Largest resolvable photon number in a charge spectrum

A silicon photomultiplier sums the charge of all its cells. A histogram of that charge, taken over many light pulses, has one peak for each number k of fired cells. The peaks are equally spaced, and they widen as k grows. If G is the spacing, s₀² the variance of the electronic noise, s₁² the variance of the charge of one avalanche, and c the required spacing in standard deviations, then peak k is resolved for

k < κ, with κ = [(G/c)² − s₀²]/s₁²,

and the last resolved peak is the largest whole number below κ:

K = ⌈κ⌉ − 1.

Here ⌈κ⌉ is the smallest whole number that is not below κ. The sections below derive this from stated premises, give c a meaning, and separate the number of fired cells from the number of photons.

1. Premises and conventions

P1. One entry of the spectrum is the charge Q integrated over one gate. The offset B of the integrator is the same for every entry.

P2. Each cell fires at most once per gate. It starts fully charged, and its pulse lies wholly inside the gate. Delayed avalanches with partial charge are thereby excluded.

P3. The charge gᵢ of avalanche i has mean G and variance s₁² > 0, whichever cell fires. The charges of different avalanches are uncorrelated.

P4. The electronic noise adds a charge E with mean 0 and variance s₀². It is uncorrelated with the avalanche charges and does not depend on k.

P5. Peak k counts as resolved if the spacing of neighbouring peak centres is larger than c standard deviations of peak k. The number c > 0 is a convention, chosen before the spectrum is evaluated.

The "photon number" of a peak means its number k of fired cells. The pedestal is the peak k = 0. Section 7 relates k to the number of photons that arrive. All charges may be given in coulombs, in electrons or in converter channels, since the result contains ratios of charges alone.

Premises P1 to P5 suffice for κ and K. They do not require a particular shape of the peaks. Sections 4 and 5 add the premise of Gaussian peaks in order to interpret c.

2. Centre and width of peak k

Take the entries in which exactly k cells fired. By P1 to P4 their charge is

Qₖ = B + E + g₁ + g₂ + … + gₖ.

The mean of a sum is the sum of the means, so

⟨Qₖ⟩ = B + 0 + kG = B + kG.

The distance between neighbouring centres is therefore

⟨Qₖ₊₁⟩ − ⟨Qₖ⟩ = (k + 1)G − kG = G.

The offset cancels, and the spacing is the same along the whole spectrum.

For the width, subtract the mean:

Qₖ − ⟨Qₖ⟩ = E + Σᵢ (gᵢ − G), i = 1 … k.

Squaring and averaging gives three groups of terms:

σₖ² = ⟨E²⟩ + Σᵢ ⟨(gᵢ − G)²⟩ + cross terms.

The first group is s₀² by P4. The second consists of k equal terms s₁² by P3. Each cross term is twice the average of a product of two different deviations, ⟨E(gᵢ − G)⟩ or ⟨(gᵢ − G)(gⱼ − G)⟩ with i ≠ j. These averages are covariances, and they vanish because the quantities are uncorrelated. Hence

σₖ² = s₀² + k s₁².

The electronic noise enters once, because the summed signal is read once. The avalanche spread enters k times, because k avalanches contribute.

3. From the criterion to the last resolved peak

By P5, peak k is resolved if

G > c σₖ = c √(s₀² + k s₁²).

Both sides are non-negative, so squaring keeps the direction of the inequality:

G² > c² (s₀² + k s₁²).

Divide by c² > 0 and subtract s₀²:

(G/c)² − s₀² > k s₁².

Divide by s₁² > 0:

k < κ = [(G/c)² − s₀²]/s₁².

Each step can be reversed, so the last inequality is equivalent to the criterion. Since σₖ grows with k, the resolved peaks form an unbroken sequence that starts at k = 0: if peak k is resolved, then so is every peak below it.

A peak number is a whole number, whereas κ in general is not. The last resolved peak is the largest whole number strictly below κ, which is K = ⌈κ⌉ − 1. Two cases show how this works:

• If κ is not a whole number, K is κ rounded down.
• If κ is a whole number, peak κ has G = cσₖ. It misses the strict criterion, and K = κ − 1.

The size of κ also tells whether there is anything to resolve:

• κ ≤ 0 means G ≤ c s₀. Even the pedestal fails the criterion, and no K exists.
• 0 < κ ≤ 1 gives K = 0. The pedestal passes, and the one-cell peak fails.
• κ > 1 means G > c √(s₀² + s₁²). At least the one-cell peak is resolved.

An array of N cells has no peak beyond k = N. If K from the formula exceeds N, the last resolved peak is N.

4. What the number c means

From here on the peaks are Gaussian. Near peak k, neighbouring peaks are given the same width σ and the same height. The step in width that this leaves out follows from section 2:

σₖ₊₁/σₖ = √(1 + s₁²/σₖ²).

Section 8 evaluates it for the example.

(a) Two peaks alone: c = 2

Put two equal Gaussians at y = ±a, with a = G/2:

f(y) = exp[−(y − a)²/(2σ²)] + exp[−(y + a)²/(2σ²)].

Its second derivative at the midpoint is

f″(0) = (2/σ²) [G²/(4σ²) − 1] exp[−G²/(8σ²)].

For G > 2σ this is positive. Since f′(0) = 0 by symmetry, the midpoint is then a minimum, and a dip separates the peaks.

For G ≤ 2σ there is no dip. To see this, write the first derivative as a positive factor times

a sinh(ay/σ²) − y cosh(ay/σ²).

For y > 0 its sign is that of a tanh(ay/σ²) − y. Because tanh z < z for z > 0, and because a ≤ σ,

a tanh(ay/σ²) < a²y/σ² ≤ y.

So f falls for all y > 0 and, by symmetry, rises for all y < 0. The two Gaussians merge into a single maximum. The choice c = 2 thus marks the appearance of a dip between two isolated equal peaks.

(b) Full width at half maximum: c = 2√(2 ln 2)

A Gaussian falls to half its height at the distance d from its centre, where

exp[−d²/(2σ²)] = 1/2, so d = σ √(2 ln 2).

Its full width at half maximum is 2d = 2√(2 ln 2) σ. With c = 2√(2 ln 2) = 2.355, the criterion G > cσₖ says that the spacing exceeds the full width at half maximum of peak k. This choice is used in section 8.

(c) A long row of peaks

In the middle of a spectrum a peak has neighbours on both sides. Let R = G/σ, and let u be the charge measured from one peak centre in units of G. A long row of equal peaks gives

S(u) = Σₙ exp[−R²(u − n)²/2], n over all integers.

S has period 1, so it has a Fourier series. In its coefficient of order m, the integrals over one period, summed over n, join into a single integral over the whole axis:

∫ exp(−R²u²/2) exp(−2πimu) du = (√(2π)/R) exp(−2π²m²/R²).

Sum and integral may be exchanged because the sum of the absolute values converges. The terms m and −m combine to a cosine:

S(u) = (√(2π)/R) [1 + 2 Σₘ exp(−2π²m²/R²) cos(2πmu)], m = 1, 2, 3, …

At a centre, u = 0, every cosine is 1. Midway between centres, u = 1/2, the cosine is (−1)ᵐ. In the difference the even orders cancel and each odd order counts double:

S(0) − S(1/2) = (4√(2π)/R) Σ exp(−2π²m²/R²), m = 1, 3, 5, …

Every term is positive. The midpoint therefore lies below the centre for every finite R, and in this noise-free row the ripple does not vanish at any particular peak number. The criterion sets a threshold on its depth.

For R = 2√(2 ln 2) we have R²/2 = 4 ln 2, and the original sum becomes a series in powers of 2:

S(0) = 1 + 2 (2⁻⁴ + 2⁻¹⁶ + …), exponents −4n²,
S(1/2) = 2 (2⁻¹ + 2⁻⁹ + …), exponents −(2n + 1)².

Their ratio is S(1/2)/S(0) = 0.892. This is the height of the valley relative to the peak at the threshold of the half-maximum convention.

5. A resolved peak and a single entry

The criterion concerns the shape of the histogram. Assigning one entry to a peak is a separate question, and the same σₖ answers it. Give each k a slot of width G centred on B + kG. An entry with k fired cells falls outside its slot if its deviation exceeds G/2 in either direction. For a Gaussian peak the probability is

pₖ = erfc[G/(2√2 σₖ)].

This follows by integrating the two tails beyond ±G/2 and substituting t = deviation/(√2 σₖ).

The function erfc decreases. For a resolved peak G/σₖ > c, so

pₖ < erfc[c/(2√2)].

With c = 2√(2 ln 2) the argument is √(ln 2), and the bound is 23.9 percent. A task that must name k for each entry with a smaller error probability p needs a larger c. It is found from erfc[c/(2√2)] = p, and the formula for K then applies with that c.

6. Relative form and the noise budget

Divide all charges by the spacing and define

e = s₀/G (relative electronic noise),
r = s₁/G (relative spread of one avalanche).

Dividing numerator and denominator of κ by G² gives

κ = (1/c² − e²)/r².

A rearrangement shows how the two noise sources share the available variance:

κ + e²/r² = 1/(cr)².

The right side is the value of κ without electronic noise. The term k₀ = e²/r² is the number of avalanches whose summed spread equals the electronic noise, because k₀s₁² = s₀². Electronic noise thus lowers the threshold by k₀ peaks.

The response to small changes follows by differentiation. At fixed e and c,

(r/κ) ∂κ/∂r = −2.

At fixed r and c,

(e/κ) ∂κ/∂e = −2e²/(r²κ) = −2k₀/κ.

A small relative reduction of the spread raises κ by twice that fraction. The same relative reduction of the electronic noise has an effect smaller by the factor k₀/κ whenever k₀ < κ. Comparing k₀ with κ therefore tells which of the two quantities has the larger effect on κ for the same small relative change.

7. From fired cells to photons

The spectrum counts fired cells. To relate k to light, add three premises:

• All avalanches are started by photons, so there are no dark counts and no cross-talk.
• n photons arrive that would each fire a fully charged cell.
• Each of them lands on any of the N cells with equal probability, independently of the others.

By P2, a second photon on the same cell adds nothing.

One photon misses a given cell with probability 1 − 1/N. All n photons miss it with probability (1 − 1/N)ⁿ. The cell fires in the remaining cases. Adding the firing probabilities of N cells gives the mean number of fired cells,

⟨k⟩ = N [1 − (1 − 1/N)ⁿ].

The sum is valid although the cells are not independent, because means add in any case.

Solving for n takes two steps. First,

(1 − 1/N)ⁿ = 1 − ⟨k⟩/N.

Then, taking logarithms for ⟨k⟩ < N,

n = ln(1 − ⟨k⟩/N)/ln(1 − 1/N).

This n is the number of triggering photons, treated as a continuous variable, at which the mean number of fired cells reaches a chosen value. In a single pulse, k equals n if and only if all n photons land on different cells. A resolved peak K means that the centres of peaks K and K + 1 in the spectrum are more than c standard deviations of peak K apart. This does not by itself fix the number of photons in a pulse.

8. Numerical illustration: a cooled array

Consider a model array whose electronic noise is 5 percent and whose avalanche spread is 2 percent. Both are standard deviations relative to the peak spacing G, at the operating temperature. Cooling enters the calculation through these two given values. The criterion is that the spacing exceeds the full width at half maximum, c = 2√(2 ln 2) = 2.355.

Step 1: variance budget. Without electronic noise the threshold would be

1/(cr)² = 450.84.

Step 2: share of the electronic noise.

k₀ = e²/r² = 6.25.

Step 3: threshold.

κ = 1/(cr)² − k₀ = 444.59.

Step 4: last resolved peak. The largest whole number below κ is

K = 444.

Step 5: check against the criterion. The largest permitted standard deviation is G/c, or 42.466 percent of G. The two peaks on either side of the threshold have

σ at k = 444: 42.438 percent of G, resolved;
σ at k = 445: 42.485 percent of G, not resolved.

The ratio of these two widths is 1.0011, which is the step in width that section 4 left out.

Since k₀ is smaller than κ, the avalanche spread has the stronger influence here. The relative effect of a small change in electronic noise is smaller by the factor k₀/κ = 0.014.

The convention matters as well. With c = 2, the dip criterion for two isolated peaks, the same array gives κ = 618.75 and K = 618. A quoted largest photon number therefore needs its value of c beside it.

The peak width σₖ is compared with the limit G/c of each convention in the figure, for electronic noise of 5 percent and an avalanche spread of 2 percent, with k drawn as a continuous variable. The curve meets the lower limit, for c = 2√(2 ln 2), at κ = 444.59 and the higher one, for c = 2, at κ = 618.75. It is so flat there that a modest change of the limit moves the threshold by many peaks.

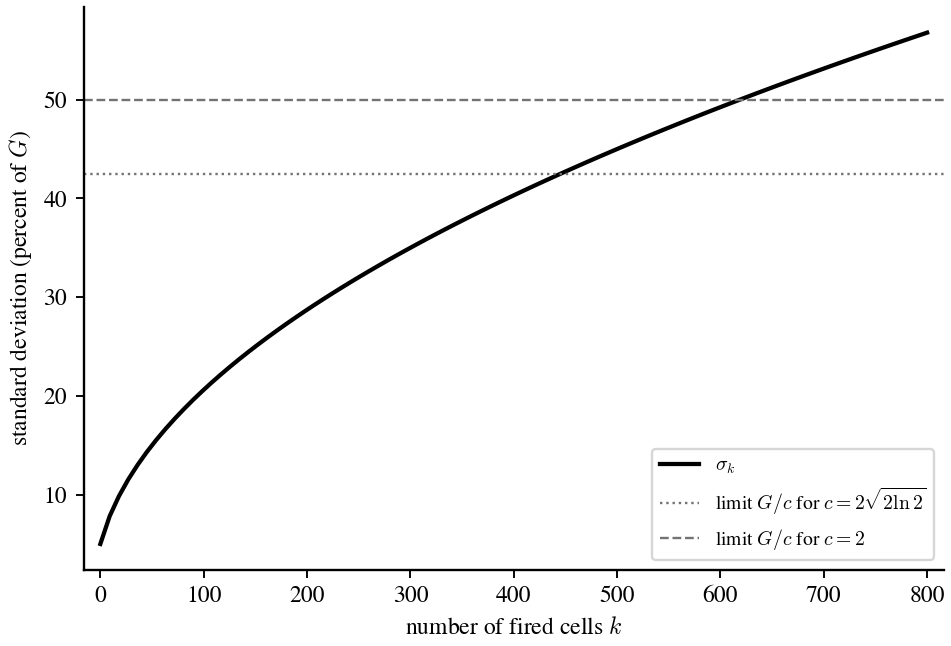

For the conversion to light, take an assumed number of N = 10000 cells and the premises of section 7. The mean number of fired cells reaches K = 444 at n = 454 triggering photons. The difference consists of photons that landed on cells already fired.

Result for the model array with the half-maximum criterion: the charge spectrum is resolved up to the peak of 444 fired cells.